Hot electrons in a cold metal film: limits and scaling of the fifth-power law

1. Premises and conventions

Electrons in a metal film of volume V receive a steady power P and pass it to the phonons. The electrons have a Fermi distribution at temperature Te, and the phonons have a Bose distribution at a fixed temperature Tp. The band is parabolic and degenerate, with one conduction electron per atom. The electron density is n, the Fermi wavevector is kF = (3π²n)^(1/3), the Fermi velocity is vF = ħkF/m, and ν = 3n/(2E_F) is the density of states per volume for both spins. Atoms have mass M, so the mass density is ρ = nM. The lattice is elastically isotropic, with longitudinal sound speed s ≪ vF and frequency ω = sq. The phonon modes are counted with the three-dimensional density q²/(2π²) per volume.

The electrons couple to the dilatation ∇·u through the energy D∇·u. Transverse waves have ∇·u = 0 and drop out. The value of D follows from screening. A dilatation changes the ion density by −n∇·u, and neutrality requires the same change of the electron density. A slow potential energy U changes the electron density by −νU. Hence U = (n/ν)∇·u and D = n/ν = 2E_F/3.

2. From the damping rate to the fifth power

The squared matrix element for one phonon is ħD²q/(2ρsV). Let f be the Fermi function at Te, nₑ the Bose function at Te and N the occupation of the mode. Emission minus absorption between the energies E + ħω and E carries the factor

f(E+ħω)[1 − f(E)](N + 1) − f(E)[1 − f(E+ħω)]N = [f(E) − f(E+ħω)](nₑ − N).

The energy integral of the first bracket on the right is ħω. The angular average of the energy delta function is 1/(2ħvq) for an electron of speed v, and ν(E)/v(E) is independent of E in a parabolic band. The golden rule then gives

dN/dt = γ(nₑ − N), γ = wq,
w = πD²ν/(2ρvF) = πħkF/(6M).

The constant w is a velocity. With D = 2E_F/3 the electron mass has cancelled from it. Summing ħωγ(nₑ − N) over all modes, with N at Tp, gives

P/V = (ħsw/2π²) ∫₀^∞ q⁴ [nₑ(q) − N(q)] dq.

With x = ħsq/(k_B T), each term contains ∫₀^∞ x⁴/(eˣ − 1) dx = 24ζ(5). Therefore

P = ΣV(Te⁵ − Tp⁵),
Σ = 12ζ(5) w k_B⁵/(π²ħ⁴s⁴) = 2ζ(5) k_B⁵ kF/(πMħ³s⁴).   (A)

3. Dimensional analysis

The power is of second order in the coupling and thus linear in w. If no other length enters, a single temperature T allows the form P/V ∝ w (k_B T)^α ħ^β s^δ. Energy requires α + β = 1. Length requires 1 + δ = −3. Time requires −1 + β − δ = −1. The solution is δ = β = −4 and α = 5, in agreement with (A). The fifth power is thus the product of a phonon energy density, (k_B T)⁴/(ħs)³, and a damping rate, w k_B T/(ħs).

Two further lengths add two temperatures. The mean free path l of the electrons gives T_l = ħs/(k_B l). A phonon cut-off wavevector q_D gives Θ = ħsq_D/k_B. Together with the bath temperature, the dimensionless parameters are

p = P/(ΣV Tp⁵), T/T_l and T/Θ.

The premises of Section 2 correspond to l → ∞ and Θ → ∞.

The material scaling follows with s² = C_L/ρ, where C_L is the longitudinal modulus. Equation (A) becomes Σ ∝ M n^(7/3) C_L^(−2). At strong heating the electron temperature varies as Σ^(−1/5), so doubling Σ multiplies it by 0.871.

4. First parameter: heating power

Equation (A) solves to Te = Tp(1 + p)^(1/5).

Small p: Te = Tp[1 + p/5 − 2p²/25 + …]. The leading rise is P/G, with the thermal conductance G = 5ΣV Tp⁴. The next term multiplies this rise by 1 − 2p/5.

Large p: Te = T*[1 + 1/(5p) + …], where T* = [P/(ΣV)]^(1/5). The bath temperature enters through the correction alone, which equals (Tp/T*)⁵/5.

The leading forms Te = Tp and Te = T* meet at p = 1, that is, at the power P₁ = ΣV Tp⁵. There Te = 2^(1/5) Tp. The logarithmic slope is

d ln Te/d ln P = (1/5) p/(1 + p),

which has half its large-p value at p = 1. Since P₁ varies as Tp⁵, halving the bath temperature lowers the crossover power by a factor of 32.

The electron temperature leaves the bath value gradually and approaches T* from above as the heating power grows. The plot shows Te/Tp against p at fixed Tp, with l → ∞ and Θ → ∞. At p = 1, where the two leading forms meet, the full law lies above both, at Te/Tp = 1.15.

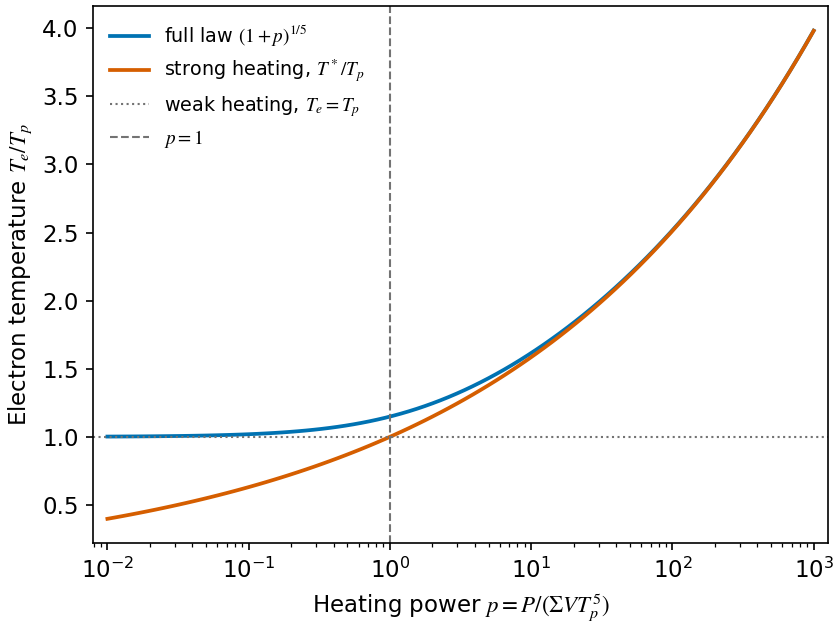

5. Second parameter: phonon cut-off

Let the linear dispersion and the constant w extend to the Debye wavevector q_D = (6π²n)^(1/3), with no modes beyond it, and let l → ∞. Then q_D/(2kF) = 2^(−2/3). Energy conservation fixes the cosine between the electron and phonon wavevectors at s/vF − q/(2kF) for an electron at the Fermi surface. Its magnitude stays below 1 up to q_D, so the rate of Section 2 applies to every mode. The power becomes

P = ΣV[Te⁵K(Θ/Te) − Tp⁵K(Θ/Tp)],
K(y) = [1/(24ζ(5))] ∫₀^y x⁴/(eˣ − 1) dx.

Cold electrons, Te ≪ Θ: the part of the integral beyond y is found by replacing 1/(eˣ − 1) with e^(−x). This gives

1 − K(y) ≃ e^(−y)(y⁴ + 4y³ + 12y² + 24y + 24)/(24ζ(5)).

With y = Θ/T* and the bath term omitted, strong heating gives Te ≃ T*[1 + y⁴e^(−y)/(120ζ(5))] to leading order at large y. The missing modes raise Te.

Hot electrons and a cold bath, Te ≫ Θ ≫ Tp: the expansion 1/(eˣ − 1) = 1/x − 1/2 + x/12 − … gives

24ζ(5) K(y) = y⁴/4 − y⁵/10 + y⁶/72 − ….

The power is then linear in Te at leading order, and

Te = 96ζ(5)[P/(ΣV) + Tp⁵]/Θ⁴ + (2/5)Θ + O(Θ²/Te).

The fifth root is therefore an intermediate regime. It requires electrons far above the bath temperature and far below Θ. At still larger power this model gives Te ∝ P at leading order.

The leading terms Te⁵ and Θ⁴Te/(96ζ(5)) are equal at

T_Θ = Θ/[96ζ(5)]^(1/4) = 0.317 Θ.

6. Third parameter: electron mean free path

Now let Θ → ∞ and keep l finite. Pippard's law gives the damping of longitudinal sound in a free-electron metal. Its conditions are strong screening, q ≪ kF, s ≪ vF, and isotropic elastic scattering by centres that move with the lattice. With a = ql it reads

γ = [ħkF/(Ml)] { a² arctan a/[3(a − arctan a)] − 1 }.

For large a the brace tends to πa/6, which returns γ = wq. Write γ = wq g(a), so that

g(a) = [6/(πa)] { a² arctan a/[3(a − arctan a)] − 1 }.

Electrons in equilibrium at Te still drive each mode towards nₑ at this rate. Since a = xT/T_l, the power is

P = ΣV[Te⁵F(Te/T_l) − Tp⁵F(Tp/T_l)],
F(t) = [1/(24ζ(5))] ∫₀^∞ x⁴ g(xt)/(eˣ − 1) dx.

Clean regime, T ≫ T_l: with arctan a = π/2 − 1/a + …, one finds g = 1 − (8/π − π/2)/a + …. The correction replaces x⁴ by x³ in the integral, and ∫₀^∞ x³/(eˣ − 1) dx = 6ζ(4). Hence

F(t) = 1 − c/t + …, c = (8/π − π/2) ζ(4)/[4ζ(5)] = 0.255.

Disorder of this kind weakens the cooling at given temperatures. Differentiating the power at Te = Tp gives G = 5ΣV Tp⁴[1 − (4/5)c T_l/Tp + …].

Dirty regime, T ≪ T_l: the small-a expansion is g = [8a/(5π)](1 − 9a²/35 + …). The integrals ∫₀^∞ x^(k−1)/(eˣ − 1) dx = Γ(k)ζ(k) with k = 6 and k = 8 give

F(t) = bt[1 − (54/5)(ζ(8)/ζ(6)) t² + …], b = 8ζ(6)/[πζ(5)] = 2.50.

The leading power law is now the sixth:

P = bΣV(Te⁶ − Tp⁶)/T_l.

If strong heating stays within this regime, Te tends to [P T_l/(bΣV)]^(1/6). The leading forms F = 1 and F = bt meet at T = T_l/b. At a fixed temperature T this corresponds to the mean free path l₁ = ħs/(b k_B T).

7. Competing corrections at strong heating

In the window T_l ≪ T* ≪ Θ, with a bath that is also clean, the balance to first order in T_l is

Te⁵ − cT_l Te⁴ = T*⁵ + Tp⁵ − cT_l Tp⁴.

For Tp ≪ T* this gives

Te ≃ T*[1 + (1/5)(Tp/T*)⁵ + (c/5)T_l/T*].

Both corrections raise Te. They are equal at

T₂ = Tp[Tp/(cT_l)]^(1/4).

Below T₂ the bath correction is the larger one. Above T₂ the mean-free-path correction is the larger one, because it falls as 1/T* while the other falls as 1/T*⁵.

8. A gold thermometer film at 100 mK

The numbers belong to a model film with the elastic constants of gold. Blaschke lists the room-temperature values C11 = 192.44 GPa, C12 = 162.98 GPa and C44 = 42 GPa, and the model keeps them at 100 mK. The stiffness against a longitudinal displacement, averaged over all directions, is

C_L = (3C11 + 2C12 + 4C44)/5 = 214 GPa.

This average serves as the isotropic modulus. The atomic mass is 197 amu. The assumed electron density is 60 nm⁻³, the assumed mean free path is 5 µm, and the electron mass is assumed to be the free-electron mass. The film measures 100 µm by 100 µm and has a thickness of 10 µm.

The formulas above give

sound speed s = 3300 m/s,
damping velocity w = 2.04 m/s,
coupling constant Σ = 8.77 × 10⁷ W m⁻³ K⁻⁵,
conductance at the bath temperature G = 4.39 nW/K,
crossover power P₁ = 87.7 pW.

The integrand x⁴/(eˣ − 1) peaks where x = 4(1 − e^(−x)), at x = 3.92. At the bath temperature this corresponds to a phonon wavelength of 0.404 µm, less than one twentieth of the film thickness. This supports the three-dimensional mode count used here.

The table compares the clean law of Section 4 with its two limiting forms. Temperatures are in mK.

P (pW)    p    Te    Tp(1 + p/5)    T*
1    0.0114    100.2    100.2    40.87
10    0.114    102.2    102.3    64.77
100    1.14    116.4    122.8    102.7
1000    11.4    165.5    328.0    162.7
10000    114    258.3    2380    257.9

The power that offsets the electron thermometer by a relative amount δ is P = P₁[(1 + δ)⁵ − 1]. For δ = 0.01 it is 4.48 pW. At fixed δ this limit is proportional to the film volume and to Tp⁵.

The other two crossovers enclose the fifth-power window. The cut-off temperature is Θ = 385 K, and the crossover to the linear law lies at T_Θ = 122 K. The assumed mean free path gives T_l = 5.05 mK, and the crossover to the sixth-power law lies at T_l/b = 2.02 mK. Both the bath temperature and every Te in the table lie between these crossovers.

At the bath temperature the integral for F gives 0.98726, and the two-term form 1 − cT_l/Tp gives 0.98715. The corresponding reduction of G is 1.03 percent. In a model film with a shorter mean free path, the leading clean and dirty forms would meet at the bath temperature for l₁ = 0.101 µm.

The two corrections of Section 7 are equal at T₂ = 297 mK, which corresponds to P = ΣV T₂⁵ = 20.3 nW. At P = 10000 pW, the bath raises Te above T* by 0.175 percent and the finite mean free path raises it by 0.0997 percent.